\section*{Vibration--rotation average of a diatomic multipole moment}

\subsection*{1. Premises and conventions}

A diatomic molecule has point masses $M_A$ and $M_B$ at separation $R$, with reduced mass $\mu=M_AM_B/(M_A+M_B)$. Its axial multipole moment of rank $\ell$ is
\begin{equation}
Q_\ell=\sum_i e_i\,r_i^{\ell}\,C_{\ell 0}(\theta_i),\qquad
C_{\ell m}=\sqrt{\frac{4\pi}{2\ell+1}}\;Y_{\ell m}.
\label{eq:Q}
\end{equation}
The sum runs over the charges $e_i$ of electrons and nuclei. The origin is the centre of mass, the polar axis $z$ lies along the bond, and $C_{\ell0}$ is the Legendre polynomial of degree $\ell$ in $\cos\theta$. Thus $Q_1$ is the dipole moment and $Q_2=\Theta=\frac12\sum_i e_i(3z_i^2-r_i^2)$ is the quadrupole moment.

\textbf{P1 (Born--Oppenheimer separation).} The molecule is isolated, free of external fields, and in one nondegenerate $^1\Sigma$ electronic state. Its wavefunction is the product of a clamped-nucleus electronic function and a nuclear function. The nuclei move in a potential $V(R)$ that does not depend on their masses.

\textbf{P2 (potential).} $V$ is smooth and has its lowest minimum at $R_e$, with force constant $k>0$. In the reduced displacement $\xi=(R-R_e)/R_e$,
\begin{equation}
V=a_0\,\xi^2\left(1+a_1\xi+a_2\xi^2+a_3\xi^3+\cdots\right),\qquad a_0=\tfrac12 kR_e^2 .
\label{eq:V}
\end{equation}
Here $a_0$ is an energy and $a_1,a_2,\dots$ are pure numbers. The Bohr radius is written $a_{\mathrm B}$.

\textbf{P3 (moment function).} $P(\xi)$ is the electronic expectation value of $Q_\ell$ at clamped nuclei. It is smooth near the minimum:
\begin{equation}
P(\xi)=P_e+P'\xi+\tfrac12P''\xi^2+\tfrac16P'''\xi^3+\tfrac1{24}P''''\xi^4+\cdots .
\label{eq:P}
\end{equation}
Primes denote derivatives with respect to $\xi$. On $P$ they are taken at $\xi=0$, so that $P'=R_e\,(dP/dR)_e$ and $P''=R_e^2\,(d^2P/dR^2)_e$ have the dimension of $P$.

\textbf{P4 (small parameter).} The rotational constant and the harmonic wavenumber are
\begin{equation}
B_e=\frac{1}{hc}\,\frac{\hbar^2}{2\mu R_e^2},\qquad
\omega_e=\frac{1}{2\pi c}\sqrt{\frac{k}{\mu}} .
\label{eq:const}
\end{equation}
Their ratio is small:
\begin{equation}
\gamma\equiv\frac{B_e}{\omega_e}=\frac{\hbar}{2R_e^2\sqrt{k\mu}}\ll1 .
\label{eq:gamma}
\end{equation}
Averages are expanded by Rayleigh--Schr\"odinger perturbation theory about the minimum. Order symbols refer to $\gamma\to0$ at fixed vibrational and rotational quantum numbers $v$ and $J$, and at fixed $a_1,a_2,\dots$ and $P(\xi)$.

Two abbreviations are used throughout:
\begin{equation}
u=v+\tfrac12,\qquad X=J(J+1).
\end{equation}

\subsection*{2. The quantity to be averaged}

By P1 the nuclei move in a central potential. Their wavefunction is therefore proportional to $R^{-1}\chi_{vJ}\,Y_{JM}(\vartheta,\varphi)$, where $\vartheta,\varphi$ give the direction of the bond in the laboratory. The radial function obeys
\begin{equation}
\left[-\frac{\hbar^2}{2\mu}\frac{d^2}{dR^2}+V+\frac{\hbar^2X}{2\mu R^2}\right]\chi_{vJ}=E_{vJ}\,\chi_{vJ}.
\label{eq:radial}
\end{equation}
Take $\chi_{vJ}$ real, with $\int\chi_{vJ}^2\,d\xi=1$. The vibration--rotation average and the moments of the displacement are defined by
\begin{equation}
\langle P\rangle_{vJ}=\int\chi_{vJ}^2\,P(\xi)\,d\xi,\qquad
m_n=\langle\xi^n\rangle_{vJ}=\int\chi_{vJ}^2\,\xi^n\,d\xi .
\end{equation}
Inserting \eqref{eq:P} reduces the problem to finding the $m_n$:
\begin{equation}
\langle P\rangle_{vJ}=P_e+P'm_1+\tfrac12P''m_2+\tfrac16P'''m_3+\tfrac1{24}P''''m_4+\cdots .
\label{eq:Pm}
\end{equation}

This average refers to the molecular frame. A $\Sigma$ state has an axially symmetric charge density, so its molecular-frame components with $m\ne0$ vanish. By the addition theorem of spherical harmonics, the moment along the laboratory axis at fixed nuclei is then $P(\xi)\,C_{\ell0}(\vartheta)$. The radial and angular integrals factorise:
\begin{equation}
\langle Q_\ell^{\mathrm{lab}}\rangle_{vJM}=\langle P\rangle_{vJ}\,\langle JM|C_{\ell0}|JM\rangle .
\end{equation}
For $\ell=2$ use the recurrence
\begin{equation}
\cos\vartheta\;Y_{JM}=A_{J+1}Y_{J+1,M}+A_JY_{J-1,M},\qquad A_J^2=\frac{J^2-M^2}{4J^2-1}.
\end{equation}
Orthonormality gives $\langle\cos^2\vartheta\rangle=A_{J+1}^2+A_J^2$. With $C_{20}=\frac12(3\cos^2\vartheta-1)$,
\begin{equation}
\langle\Theta^{\mathrm{lab}}\rangle_{vJM}=\frac{J(J+1)-3M^2}{(2J-1)(2J+3)}\,\langle\Theta\rangle_{vJ}.
\label{eq:lab}
\end{equation}
The angular factor contains neither the masses nor the potential. All dependence on these lies in the radial average.

\subsection*{3. Scaled radial equation}

From \eqref{eq:const}, $(hc\,\omega_e)^2=\hbar^2k/\mu=4a_0\,hcB_e$. Hence
\begin{equation}
a_0=\frac{hc\,\omega_e^2}{4B_e}=\frac{hc\,\omega_e}{4\gamma}.
\end{equation}
Put $R=R_e(1+\xi)$ in \eqref{eq:radial}, divide by $hc\,\omega_e$, and write $\varepsilon=E_{vJ}/(hc\,\omega_e)$:
\begin{equation}
-\gamma\chi''+U\chi=\varepsilon\chi,\qquad
U=\frac{\xi^2}{4\gamma}\left(1+a_1\xi+a_2\xi^2+\cdots\right)+\frac{\gamma X}{(1+\xi)^2}.
\label{eq:scaled}
\end{equation}
The kinetic and harmonic terms acquire equal coefficients under the substitution
\begin{equation}
\xi=\lambda q,\qquad \lambda^2=2\gamma .
\end{equation}
Expand the centrifugal term with $(1+\xi)^{-2}=1-2\xi+3\xi^2-\cdots$. The operator in \eqref{eq:scaled} becomes
\begin{equation}
\begin{split}
\mathcal H={}&\frac12\left(-\frac{d^2}{dq^2}+q^2\right)
+\frac12a_1\lambda q^3+\frac12a_2\lambda^2q^4+\cdots\\
&+\frac12\lambda^2X-\lambda^3Xq+\frac32\lambda^4Xq^2-\cdots .
\end{split}
\label{eq:H}
\end{equation}
The first term is a harmonic oscillator with eigenstates $|v\rangle$ and eigenvalues $v+\frac12$.

Each perturbation is a polynomial in $q$. Each order of the perturbed eigenfunction is therefore a finite sum of oscillator states, that is, a polynomial times $e^{-q^2/2}$. At the boundary $R=0$, where $q=-1/\lambda$, such a function is smaller than any power of $\lambda$. The integrals over $q$ may thus be extended to the whole line without changing any coefficient of the series.

\subsection*{4. Counting orders}

\textbf{Even powers.} The operator \eqref{eq:H} is unchanged when $\lambda\to-\lambda$ and $q\to-q$ together. Its levels are nondegenerate, so $\varepsilon$ and $\chi^2$ are unchanged as well. The same holds for $\xi=\lambda q$. It follows that $\varepsilon$ and every $m_n$ are even in $\lambda$ and are power series in $\gamma$. Since $m_n=\lambda^n\langle q^n\rangle$,
\begin{equation}
m_1,\,m_2=O(\gamma),\qquad m_3,\,m_4=O(\gamma^2),\qquad m_n=O(\gamma^3)\quad(n\ge5).
\label{eq:orders}
\end{equation}
The mean displacement and the mean square displacement thus enter \eqref{eq:Pm} at the same order, and both must be kept.

\textbf{Dependence on $J$.} The term $\frac12\lambda^2X$ in \eqref{eq:H} is a constant. It shifts the energy and leaves the eigenfunction unchanged. So $J$ first enters the eigenfunction at order $\lambda^3$, through $-\lambda^3Xq$, and the $J$-dependent part of $m_n$ is $O(\lambda^{n+3})$.

For $n=1$ this is $O(\gamma^2)$. For $n=2$ the power $\lambda^5$ is odd and drops out, which leaves $O(\gamma^3)$. For $n\ge3$ it is $O(\gamma^3)$ directly. Through order $\gamma^2$, then, the whole $J$ dependence of $\langle P\rangle_{vJ}$ comes from $P'm_1$.

\subsection*{5. Leading terms of the displacement moments}

Write $q=(\hat b+\hat b^\dagger)/\sqrt2$, with $\hat b|v\rangle=\sqrt v\,|v-1\rangle$ and $\hat b^\dagger|v\rangle=\sqrt{v+1}\,|v+1\rangle$. The nonzero elements of $q$ from the state $|v\rangle$ are
\begin{equation}
\langle v+1|q|v\rangle=\left(\frac{v+1}{2}\right)^{1/2},\qquad
\langle v-1|q|v\rangle=\left(\frac v2\right)^{1/2}.
\label{eq:q1}
\end{equation}
Three products in $q^3$ raise $v$ by one: $\hat b\hat b^\dagger\hat b^\dagger$, $\hat b^\dagger\hat b\hat b^\dagger$ and $\hat b^\dagger\hat b^\dagger\hat b$. They give $\sqrt{v+1}$ times $v+2$, $v+1$ and $v$ respectively, with sum $3(v+1)^{3/2}$. The lowering element follows from the symmetry of the matrix:
\begin{equation}
\langle v+1|q^3|v\rangle=3\left(\frac{v+1}{2}\right)^{3/2},\qquad
\langle v-1|q^3|v\rangle=3\left(\frac v2\right)^{3/2}.
\label{eq:q3}
\end{equation}

\textbf{Mean square displacement.} Summing the squares of the elements \eqref{eq:q1} gives $\langle v|q^2|v\rangle=\frac12(v+1)+\frac12v=u$. Multiply by $\lambda^2=2\gamma$. By Section 4 the next term is $O(\gamma^2)$:
\begin{equation}
\langle\xi^2\rangle_{vJ}=2\,\frac{B_e}{\omega_e}\left(v+\tfrac12\right)+O(\gamma^2).
\label{eq:m2}
\end{equation}

\textbf{Mean displacement.} In zeroth order $\langle v|q|v\rangle=0$. A real perturbation $W$ changes the state, to first order, by $\sum_{n\ne v}|n\rangle\langle n|W|v\rangle/(v-n)$. This change is orthogonal to $|v\rangle$, so the norm is preserved to that order. Bra and ket contribute equally to the change of $\langle q\rangle$:
\begin{equation}
\delta\langle q\rangle=2\sum_{n\ne v}\frac{\langle v|q|n\rangle\langle n|W|v\rangle}{v-n}.
\label{eq:pt}
\end{equation}
By \eqref{eq:q1} the sum has the terms $n=v+1$ and $n=v-1$, with denominators $-1$ and $+1$.

The perturbation of order $\lambda$ is the cubic term $W=\frac12a_1\lambda q^3$. With \eqref{eq:q1} and \eqref{eq:q3},
\begin{equation}
\delta\langle q\rangle_{\mathrm{vib}}
=a_1\lambda\left[-\frac{3(v+1)^2}{4}+\frac{3v^2}{4}\right]
=-\frac32\,a_1\lambda\,u .
\end{equation}

The leading $J$-dependent perturbation is $W=-\lambda^3Xq$. Its product with any other nonconstant perturbation carries at least one more power of $\lambda$, so \eqref{eq:pt} gives the full $J$ dependence at order $\lambda^3$:
\begin{equation}
\delta\langle q\rangle_{\mathrm{rot}}
=-2\lambda^3X\left[-\frac{v+1}{2}+\frac v2\right]=\lambda^3X .
\end{equation}
Multiply both shifts by $\lambda$, and use $\lambda^2=2\gamma$ and $\lambda^4=4\gamma^2$:
\begin{equation}
\langle\xi\rangle_{vJ}\simeq-3a_1\frac{B_e}{\omega_e}\left(v+\tfrac12\right)
+4\left(\frac{B_e}{\omega_e}\right)^2J(J+1).
\label{eq:m1}
\end{equation}
The sign $\simeq$ means that $J$-independent terms of order $\gamma^2$ and all terms of order $\gamma^3$ are omitted. For $a_1<0$ vibration lengthens the mean bond. The rotational term is positive and independent of $v$. It equals the leading shift of the minimum of $U$, found from $\xi/(2\gamma)-2\gamma X=0$.

\subsection*{6. The averaged moment}

Insert \eqref{eq:m2} and \eqref{eq:m1} into \eqref{eq:Pm}. By Section 4, $m_3$ and $m_4$ contribute neither at order $\gamma$ nor to the $J$ dependence at order $\gamma^2$. Therefore
\begin{equation}
\boxed{\;\langle P\rangle_{vJ}\simeq P_e
+\frac{B_e}{\omega_e}\left(P''-3a_1P'\right)\left(v+\tfrac12\right)
+4\left(\frac{B_e}{\omega_e}\right)^2P'\,J(J+1)\;}
\label{eq:main}
\end{equation}
under P1--P4, with $\simeq$ as in \eqref{eq:m1}. The three corrections have distinct origins.
\begin{itemize}
\item The $P''$ term is the curvature of the moment function, sampled over the harmonic spread \eqref{eq:m2}. It survives when $a_1=0$.
\item The $a_1P'$ term is the slope of the moment function times the anharmonic shift of the mean bond length.
\item The $J(J+1)$ term is the same slope times the centrifugal stretch.
\end{itemize}
Since $v+\frac12\ge\frac12$, the ground-state average differs from $P_e$ at order $\gamma$ unless $P''=3a_1P'$.

\subsection*{7. The remaining term of second order}

The rotational term in \eqref{eq:main} is of order $\gamma^2$. A value of $\langle P\rangle_{vJ}$ complete to that order also needs the $J$-independent term, written $\gamma^2K_v$. It can be calculated at $J=0$, so set $X=0$ in this section.

\textbf{A recurrence for the moments.} Let $\rho=\chi^2$, so that $\rho'''=2\chi\chi'''+6\chi'\chi''$. Equation \eqref{eq:scaled} gives $\gamma\chi''=(U-\varepsilon)\chi$, and its derivative gives $\gamma\chi'''=U'\chi+(U-\varepsilon)\chi'$. With $\rho'=2\chi\chi'$,
\begin{equation}
\gamma\rho'''=2U'\rho+4(U-\varepsilon)\rho' .
\end{equation}
Multiply by $\xi^n$ and integrate by parts. The boundary terms vanish in each order because of the Gaussian factor:
\begin{equation}
2\langle\xi^nU'\rangle+4n\langle\xi^{n-1}(U-\varepsilon)\rangle=\gamma\,n(n-1)(n-2)\,m_{n-3}.
\end{equation}
Insert the series for $U$ and multiply by $2\gamma$:
\begin{equation}
\begin{split}
(2n+2)\,m_{n+1}&+\sum_{j\ge1}(2n+j+2)\,a_j\,m_{n+j+1}\\
&=8n\gamma\varepsilon\,m_{n-1}+2\gamma^2n(n-1)(n-2)\,m_{n-3}.
\end{split}
\end{equation}
Here $m_0=1$, and terms with a vanishing prefactor are absent. By \eqref{eq:orders}, the cases $n=0,1,2,3$ read, up to terms $O(\gamma^3)$,
\begin{align}
2m_1+3a_1m_2+4a_2m_3+5a_3m_4&=0, \label{eq:r0}\\
4m_2+5a_1m_3+6a_2m_4&=8\gamma\varepsilon, \label{eq:r1}\\
6m_3+7a_1m_4&=16\gamma\varepsilon\,m_1, \label{eq:r2}\\
8m_4&=24\gamma\varepsilon\,m_2+12\gamma^2. \label{eq:r3}
\end{align}
At order $\gamma$, with $\varepsilon=u+O(\gamma)$, equations \eqref{eq:r1} and \eqref{eq:r0} give $m_2=2\gamma u$ and $m_1=-3a_1\gamma u$, in agreement with Section 5.

\textbf{Third and fourth moments.} These leading values suffice on the right of \eqref{eq:r3} and \eqref{eq:r2}. Solving in that order gives, up to $O(\gamma^3)$,
\begin{equation}
m_4=6\gamma^2T,\qquad m_3=-a_1\gamma^2S,\qquad
T=u^2+\tfrac14,\qquad S=15u^2+\tfrac74 .
\label{eq:m34}
\end{equation}

\textbf{Energy.} Equation \eqref{eq:r1} requires $\varepsilon$ through order $\gamma$. For a normalised nondegenerate state, the Hellmann--Feynman theorem gives $\partial\varepsilon/\partial a_j=m_{j+2}/(4\gamma)$. To leading order this is $-\frac14\gamma a_1S$ for $j=1$ and $\frac32\gamma T$ for $j=2$. For $j\ge3$ it is $O(\gamma^2)$. Integrate from the harmonic case, where $\varepsilon=u$:
\begin{equation}
\varepsilon=u+\gamma\left(\tfrac32a_2T-\tfrac18a_1^2S\right)+O(\gamma^2).
\end{equation}

\textbf{First and second moments.} Now \eqref{eq:r1} yields $m_2$, and then \eqref{eq:r0} yields $m_1$, both up to $O(\gamma^3)$:
\begin{align}
m_2&=2\gamma u+\gamma^2\left(a_1^2S-6a_2T\right),\\
m_1&=-3a_1\gamma u+\gamma^2\left[-\tfrac32a_1^3S+a_1a_2(9T+2S)-15a_3T\right].
\end{align}
Collect the terms in $\gamma^2$ of \eqref{eq:Pm} from these two lines and from \eqref{eq:m34}:
\begin{equation}
\begin{split}
K_v={}&P'\left[-\tfrac32a_1^3S+a_1a_2(9T+2S)-15a_3T\right]\\
&+\tfrac12P''\left(a_1^2S-6a_2T\right)-\tfrac16P'''a_1S+\tfrac14P''''\,T .
\end{split}
\label{eq:K}
\end{equation}
Restoring the rotational term gives the average through second order:
\begin{equation}
\langle P\rangle_{vJ}=P_e+\gamma\left(P''-3a_1P'\right)u+\gamma^2\left(4P'X+K_v\right)+O(\gamma^3).
\label{eq:full}
\end{equation}
In a difference between two rotational levels of the same $v$, $K_v$ cancels. Equation \eqref{eq:main} therefore gives such differences correctly through order $\gamma^2$.

\subsection*{8. Isotopic substitution}

By P1, two isotopologues share $R_e$, $k$ and all the $a_j$. They share $P(\xi)$ if the origin sits at the same point of the bond in both. This holds for two homonuclear species, whose centre of mass is the midpoint. The mass then enters \eqref{eq:full} through $\gamma$ alone.

Mark the heavier species with a tilde. From \eqref{eq:gamma},
\begin{equation}
\tilde\gamma=\eta\gamma,\qquad \eta=\sqrt{\mu/\tilde\mu}<1 .
\end{equation}
The leading vibrational correction scales as $\mu^{-1/2}$, and the rotational correction as $\mu^{-1}$. In the difference at equal $v$ and $J$, $P_e$ cancels:
\begin{equation}
\begin{split}
\langle P\rangle_{vJ}-\widetilde{\langle P\rangle}_{vJ}
={}&(1-\eta)\,\gamma\left(P''-3a_1P'\right)u\\
&+(1-\eta^2)\,\gamma^2\left(4P'X+K_v\right)+O(\gamma^3).
\end{split}
\label{eq:iso}
\end{equation}
At leading order the lighter species has the larger moment when $P''-3a_1P'>0$.

\subsection*{9. Illustration: quadrupole moments of model H$_2$ and D$_2$ in $v=0$}

The atomic masses are given as 1.008 amu for H and 2.014 amu for D, and $\mu$ is half the atomic mass. All other parameters are assumed, so the results are those of the model.

Take a Morse potential,
\begin{equation}
V=\frac{a_0}{\beta^2}\left(1-e^{-\beta\xi}\right)^2,
\label{eq:morse}
\end{equation}
with assumed values $R_e=0.74$~\AA, $k=570$~N/m and $\beta=1.6$. Since $(1-e^{-x})^2=x^2-x^3+\frac7{12}x^4-\frac14x^5+\cdots$, comparison with \eqref{eq:V} gives
\begin{equation}
a_1=-\beta,\qquad a_2=\tfrac7{12}\beta^2=1.493,\qquad a_3=-\tfrac14\beta^3=-1.024.
\end{equation}
Take a quadratic moment function $P=\Theta$, with assumed values $\Theta_e=0.45$, $\Theta'=0.75$ and $\Theta''=0.3$. These and all moments below are in units of $e\,a_{\mathrm B}^2$, where $e$ is the elementary charge.

For $v=0$ one has $u=\frac12$, $T=\frac12$ and $S=\frac{11}2$. The mass-independent coefficients in \eqref{eq:full} are
\begin{equation}
\Theta''-3a_1\Theta'=3.90,\qquad 4\Theta'=3.00,\qquad K_0=4.77.
\end{equation}
The anharmonic term supplies 92\% of the first coefficient.

The table lists the terms for both species. Its rows marked ``numerical'' come from diagonalising \eqref{eq:scaled} with the unexpanded potential \eqref{eq:morse} and the unexpanded centrifugal term. The basis consists of 32 sinc functions centred on equally spaced points from $\xi=-0.66$ to $\xi=1.20$.

\begin{center}
\begin{tabular}{lcc}
\hline
 & model H$_2$ & model D$_2$\\
\hline
$B_e$ (cm$^{-1}$) & 61.08 & 30.57\\
$\omega_e$ (cm$^{-1}$) & 4381 & 3100\\
$\gamma$ & 0.01394 & 0.00986\\
$\langle\xi\rangle_{00}$, leading order & 0.0335 & 0.0237\\
$\langle\xi^2\rangle_{00}^{1/2}$, leading order & 0.1181 & 0.0993\\
\hline
curvature term $\frac12\gamma\Theta''$ & 0.00209 & 0.00148\\
anharmonic term $-\frac32\gamma a_1\Theta'$ & 0.02509 & 0.01775\\
rotational term for $J=1$, $8\gamma^2\Theta'$ & 0.00117 & 0.00058\\
second-order term $\gamma^2K_0$ & 0.00093 & 0.00046\\
\hline
$\langle\Theta\rangle_{00}$ from \eqref{eq:main} & 0.47719 & 0.46923\\
$\langle\Theta\rangle_{00}$ from \eqref{eq:full} & 0.47811 & 0.46970\\
$\langle\Theta\rangle_{00}$, numerical & 0.47815 & 0.46971\\
\hline
$\langle\Theta\rangle_{01}$ from \eqref{eq:main} & 0.47835 & 0.46982\\
$\langle\Theta\rangle_{01}$ from \eqref{eq:full} & 0.47928 & 0.47028\\
$\langle\Theta\rangle_{01}$, numerical & 0.47940 & 0.47032\\
\hline
\end{tabular}
\end{center}

In both species $\gamma^2K_0$ is 0.79 times the rotational term for $J=1$. Including it brings each of the four averages closer to its numerical value. By \eqref{eq:lab}, the laboratory moment is zero for $J=0$. For $J=1$ it is $\frac25$ of the tabulated average when $M=0$, and $-\frac15$ of it when $M=\pm1$.

How much accuracy does each order of the expansion gain as $\gamma$ varies? The plot shows the exact average $\langle\Theta\rangle_{00}$ over the Morse ground state minus $\Theta_e$, minus the first-order result \eqref{eq:main} and minus the second-order result \eqref{eq:full}, at fixed $\beta=1.6$, $\Theta'=0.75$ and $\Theta''=0.3$. On the logarithmic axes the three errors have slopes close to 1, 2 and 3, as the counting of orders requires, and at the marked values for model H$_2$ and D$_2$ each added order reduces the error by more than a factor of ten.

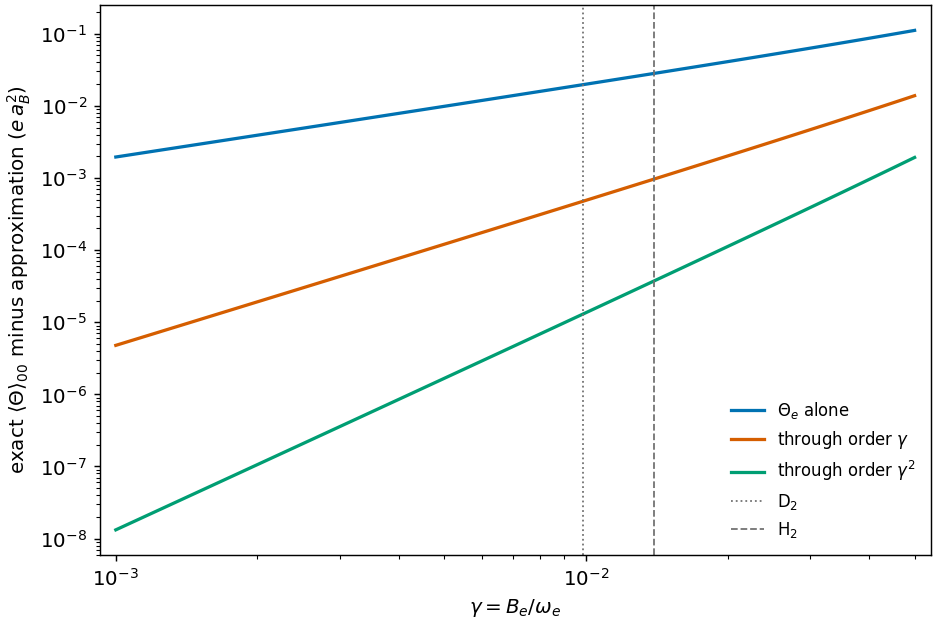

At first order, zero-point motion raises the moment above $\Theta_e$ by 6.04\% in model H$_2$ and by 4.27\% in model D$_2$. The ratio of the two corrections is $\eta=0.7075$. For $v=0$ and $J=0$, the two terms of \eqref{eq:iso} give
\begin{equation}
\langle\Theta\rangle_{00}^{\mathrm H_2}-\langle\Theta\rangle_{00}^{\mathrm D_2}
\approx(0.00795+0.00046)\,e\,a_{\mathrm B}^2=0.00842\,e\,a_{\mathrm B}^2 ,
\end{equation}
against the numerical difference $0.00844\,e\,a_{\mathrm B}^2$. With the same potential and the same moment function, model H$_2$ thus has a ground-state quadrupole moment 1.8\% larger than model D$_2$ in the molecular frame.